Dear Marta,

For a $\beta$-Ga$_2$O$_3$ power device whose substrate conducts heat less well as it warms, the steady temperature follows from one constant-conductivity calculation. If the conductivity falls faster than $1/T$, the same argument gives a finite power at which the steady state disappears. Here is the derivation, followed by a worked finger on a substrate.

## 1. Premises

The device is a bounded, connected body, and $T$ is absolute temperature. Its thermal conductivity is

$$k(\mathbf r,T)=k_0(\mathbf r)\left(\frac{T}{T_0}\right)^{-m},\qquad m\ge 1 .$$

The exponent $m$ is the same throughout the body. The prefactor $k_0$ is the conductivity at $T_0$. It may vary with position, and it may be a symmetric positive-definite matrix if the crystal conducts differently along different directions. It is bounded above and bounded away from zero. Where two layers meet, temperature and normal heat flux are continuous.

Part of the surface, the base, has positive area and is held at the same $T_0$ that appears in the power law. The total dissipated power $P>0$ is prescribed. It enters as a volume density $P\,g(\mathbf r)$ and as a flux density $P\,s(\mathbf r)$ through the rest of the surface. Both $g$ and $s$ are nonnegative, independent of temperature, and normalised together:

$$\int g\,dV+\int s\,dA=1 .$$

Where $s=0$ the non-base surface is adiabatic. I take the heat to be spread out enough that the linear problem of Section 3 has a continuous, bounded solution.

A steady state means a positive, continuous and everywhere finite $T(\mathbf r)$ that satisfies, with outward normal $\mathbf n$,

$$-\nabla\cdot(k\nabla T)=Pg,\qquad T=T_0\ \text{on the base},\qquad \mathbf n\cdot k\nabla T=Ps\ \text{elsewhere on the surface}.$$

The first equation is energy conservation combined with Fourier's law $\mathbf J=-k\nabla T$. The last one says that heat enters against the outward normal.

## 2. The Kirchhoff transformation

Define a transformed temperature rise, measured in kelvin, by

$$u(T)=\int_{T_0}^{T}\left(\frac{T'}{T_0}\right)^{-m}dT' .$$

The integrand is positive, so $u$ increases strictly with $T$, and $u(T_0)=0$. The chain rule gives

$$\nabla u=\left(\frac{T}{T_0}\right)^{-m}\nabla T,\qquad\text{hence}\qquad k\nabla T=k_0\nabla u .$$

Substituting this into the three conditions leaves

$$-\nabla\cdot(k_0\nabla u)=Pg,\qquad u=0\ \text{on the base},\qquad \mathbf n\cdot k_0\nabla u=Ps\ \text{elsewhere}.$$

The temperature dependence has left the equations. Continuity also survives at internal interfaces: $u$ is the same function of $T$ on both sides because $m$ is shared, and the heat flux is $-k_0\nabla u$ on both sides.

## 3. The linear problem and its resistance

Let $R(\mathbf r)$ be the solution for unit power:

$$-\nabla\cdot(k_0\nabla R)=g,\qquad R=0\ \text{on the base},\qquad \mathbf n\cdot k_0\nabla R=s\ \text{elsewhere}.$$

If the conductivity stayed at $k_0$, the temperature rise at $\mathbf r$ would be $PR(\mathbf r)$. So $R(\mathbf r)$ is the thermal resistance from that point to the base, evaluated with the conductivity at $T_0$.

Two properties are needed. Multiply the equation for $R$ by a function $\varphi$ that vanishes on the base, integrate over the body, and apply the divergence theorem:

$$\int\nabla\varphi\cdot k_0\nabla R\,dV=\int g\varphi\,dV+\int s\varphi\,dA .$$

**Uniqueness.** The difference $w$ of two solutions with the same sources obeys this identity with a zero right-hand side. Choosing $\varphi=w$ gives $\int\nabla w\cdot k_0\nabla w\,dV=0$. Since $k_0$ is positive definite, $\nabla w=0$. Thus $w$ is constant, and its value on the base makes it zero.

**Sign.** Choose $\varphi=R^-=\max(-R,0)$. Where $R^-$ is nonzero, $\nabla R=-\nabla R^-$, so

$$-\int\nabla R^-\cdot k_0\nabla R^-\,dV=\int gR^-\,dV+\int sR^-\,dA\ge 0 .$$

The left side cannot be positive, so it vanishes. Then $R^-$ is constant, hence zero, and $R\ge0$. Because the sources are not zero, $R$ is not identically zero. Its maximum $R_{\max}$ is therefore positive.

By linearity and uniqueness, every steady state satisfies

$$u\big(T(\mathbf r)\big)=P\,R(\mathbf r).$$

## 4. Back to temperature

For $m>1$ the integral is

$$u(T)=\frac{T_0}{m-1}\left[1-\left(\frac{T}{T_0}\right)^{-(m-1)}\right].$$

Setting this equal to $PR$ and isolating the power of $T$ gives

$$\left(\frac{T}{T_0}\right)^{-(m-1)}=1-\frac{(m-1)RP}{T_0}.$$

Raising both sides to the power $-1/(m-1)$ yields

$$\boxed{\,T(\mathbf r)=T_0\left[1-\frac{(m-1)R(\mathbf r)P}{T_0}\right]^{-1/(m-1)}\,}$$

For $m=1$ the integral is $u=T_0\ln(T/T_0)$, and therefore

$$T(\mathbf r)=T_0\,e^{R(\mathbf r)P/T_0}.$$

This is also the limit of the boxed formula, since $(1-\epsilon x)^{-1/\epsilon}\to e^{x}$ as $\epsilon\to0$, with $\epsilon=m-1$ and $x=RP/T_0$.

The geometry enters through $R(\mathbf r)$ alone. The formula holds point by point: $R$ and $T$ must belong to the same place. Since $T$ increases with $R$ at fixed $P$, the hottest point is where $R=R_{\max}$, and it stays there at every power for which a steady state exists.

## 5. The critical power

For $m>1$ the transformed rise is bounded. At any finite temperature,

$$u(T)<\int_{T_0}^{\infty}\left(\frac{T'}{T_0}\right)^{-m}dT'=\frac{T_0}{m-1}.$$

Suppose a steady state exists. At its hottest point $u=PR_{\max}$, so $PR_{\max}<T_0/(m-1)$. This is the condition

$$\boxed{\,P<P_c=\frac{T_0}{(m-1)R_{\max}}\,}$$

Conversely, suppose $P<P_c$. Then the square bracket in the formula for $T$ lies between a positive number and 1 throughout the body. The formula gives a finite, continuous temperature, and reversing the chain rule of Section 2 shows that it satisfies all three original conditions.

So a steady state exists for $P<P_c$, and none exists at $P_c$ or above. For $m=1$ the integral to infinite temperature diverges, the bound disappears, and every finite power has a steady state.

The approach to the limit shows in the slope. Differentiating $u(T)=RP$ with respect to $P$ at a fixed point gives

$$\left(\frac{T}{T_0}\right)^{-m}\frac{dT}{dP}=R,\qquad\text{so}\qquad \frac{dT}{dP}=R\left(\frac{T}{T_0}\right)^{m}.$$

At the hottest point this differential resistance starts at $R_{\max}$ and grows without bound as $P\to P_c$.

## 6. What this means for the safe operating area

Suppose the device must stay at or below a ceiling $T_{\lim}>T_0$. Setting $T=T_{\lim}$ at the hottest point gives the largest permitted steady power:

$$P_{\lim}=\frac{u(T_{\lim})}{R_{\max}}=P_c\left[1-\left(\frac{T_{\lim}}{T_0}\right)^{-(m-1)}\right].$$

With $P=VI$, the thermal boundary in the current–voltage plane is the hyperbola $I=P_{\lim}/V$. This limit uses the power law between $T_0$ and $T_{\lim}$. The critical power, by contrast, uses it up to arbitrarily high temperature.

The premise of prescribed power also matters. Suppose instead that you fix the voltage, that the current $I(T_p)$ depends on the peak temperature $T_p$, and that the heat keeps its spatial shape. The peak must then satisfy

$$R_{\max}V\,I(T_p)=u(T_p).$$

Let $I$ be positive, continuous and decreasing, with limit zero at high temperature. The left side minus the right side is positive at $T_0$, decreases strictly, and tends to $-T_0/(m-1)$. It crosses zero once. There is then one steady state at every voltage, and its power adjusts itself to lie below $P_c$.

## 7. A finger on a $\beta$-Ga$_2$O$_3$ substrate

Take a model substrate with assumed exponent $m=$ 1.1, assumed isotropic and uniform conductivity $k_0=$ 15 W m$^{-1}$ K$^{-1}$ at the base temperature $T_0=$ 300 K, and assumed thickness $H=$ 200 µm. A straight finger on top delivers uniform heat flux over an assumed half-width $a=$ 2 µm.

Let $x$ run across the finger and $z$ downwards, with the base at $z=H$. The end faces perpendicular to the finger are adiabatic, so the heat flow is two-dimensional. The substrate extends indefinitely in $x$, with $T\to T_0$ and $\nabla T\to0$ far away. The contributions of the distant cross-sections to the identity in Section 3 then vanish, and the uniqueness argument carries over.

I write $p$ for power per finger length and $r$ for the corresponding resistance, that is, $R$ times the finger length.

**The line source.** For unit power per length entering at $x=z=0$, the linear solution is

$$G(x,z)=\frac{1}{2\pi k_0}\ln\frac{\cosh(\pi x/2H)+\cos(\pi z/2H)}{\cosh(\pi x/2H)-\cos(\pi z/2H)} .$$

It meets each requirement:

- It equals $-(\pi k_0)^{-1}\ln|\tanh[\pi(x+iz)/4H]|$, the real part of an analytic function away from the source, so it satisfies Laplace's equation.
- At $z=H$ the cosine vanishes, so $G=0$.
- At $z=0$ the derivative $\partial G/\partial z$ contains the factor $\sin(\pi z/2H)=0$, so no heat crosses the top away from the source.
- At small distance $\rho$ from the source, $G\approx(\pi k_0)^{-1}\ln(4H/\pi\rho)$. The heat through a half-circle is $\pi\rho\,k_0/(\pi k_0\rho)=1$.
- As $|x|\to\infty$, both $G$ and its gradient tend to zero.

**The finger.** Averaging over source positions gives

$$r(x,z)=\frac1{2a}\int_{-a}^{a}G(x-x',z)\,dx' .$$

Because $G$ decreases with depth, the maximum lies on the top surface. There,

$$\frac{\partial r(x,0)}{\partial x}=\frac{G(x+a,0)-G(x-a,0)}{2a},$$

which is negative for $x>0$, since $G(x,0)$ is even and decreases with $|x|$. (At $x=a$ the second term is infinite, and the slope is $-\infty$.) By symmetry the maximum is at the centre of the finger:

$$r_{\max}=-\frac{1}{\pi k_0a}\int_0^a\ln\tanh\frac{\pi y}{4H}\,dy .$$

The integral gives $r_{\max}=$ 124 K mm/W. Replacing the hyperbolic tangent by its argument gives the hand formula $[1+\ln(4H/\pi a)]/(\pi k_0)$, which agrees with the integral to within one part in $10^4$ for these dimensions.

**The operating point.** Choose $p=$ 1 W/mm. With the conductivity frozen at $k_0$, the peak rise would be $r_{\max}p=$ 124 K. The transformation turns this into

$$T_p=T_0\left[1-\frac{(m-1)r_{\max}p}{T_0}\right]^{-1/(m-1)},$$

which is 458 K, a rise of 158 K. The $m=1$ formula with the same $r_{\max}$ gives 454 K. The differential resistance at the operating point is 197 K mm/W.

**The limits.** The results per unit finger length are:

| Condition in the model | Power (W/mm) |
|---|---:|
| Peak at 500 K, conductivity frozen at $k_0$ | 1.61 |
| Peak at 500 K, falling conductivity | 1.20 |
| Critical power $p_c=T_0/[(m-1)r_{\max}]$ | 24.2 |

With the chosen ceiling of 500 K, the permitted power is 4.98 % of the critical power. At half the critical power the formula already gives a peak of 1024 times $T_0$. For this model with $m$ close to 1, the temperature ceiling therefore sets the safe operating area, and the falling conductivity acts by lowering the permitted power from the first row of the table to the second.

Falling conductivity lifts the peak temperature above the straight line for conductivity frozen at $k_0$, and the gap widens with power. Both are plotted against $p$ for $m=$ 1.1, $T_0=$ 300 K and the same substrate and finger dimensions. The falling-conductivity curve reaches the 500 K ceiling at 1.20 W/mm, the frozen one only at 1.61 W/mm.

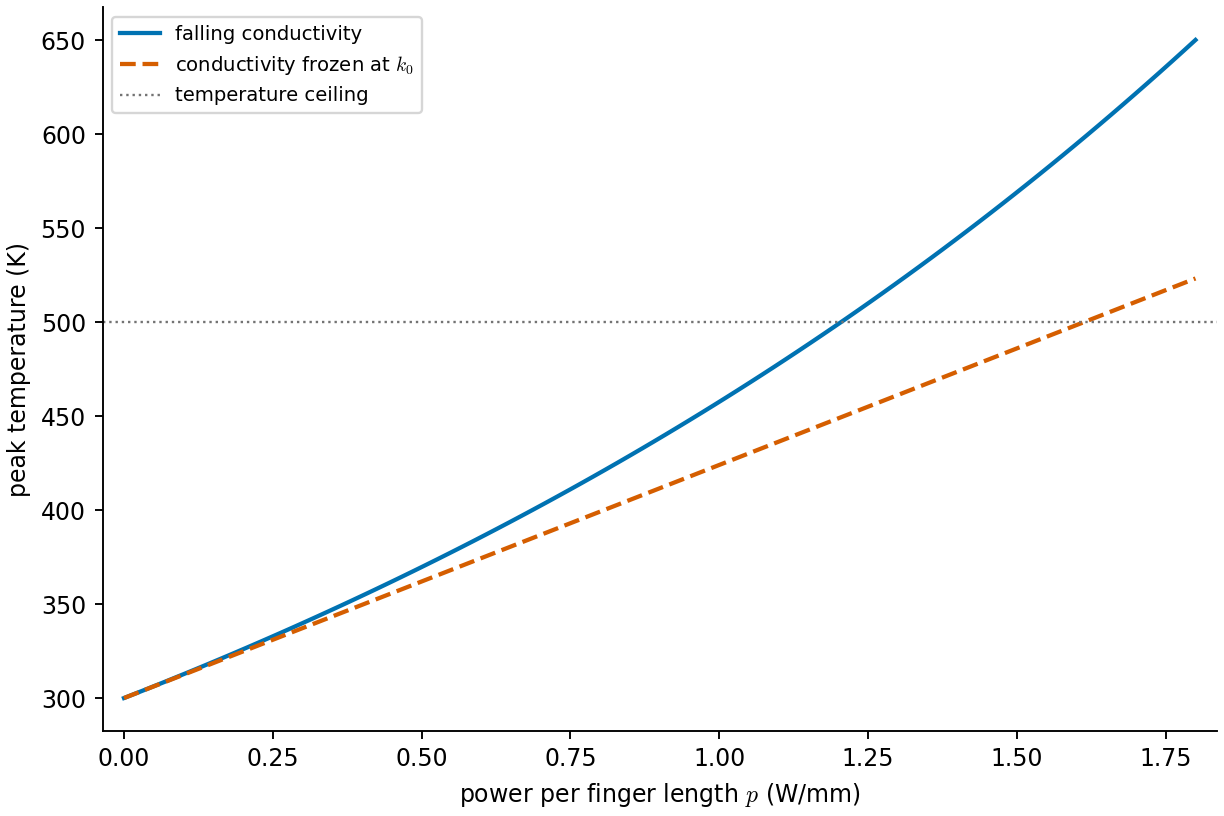

Yours,
Henrik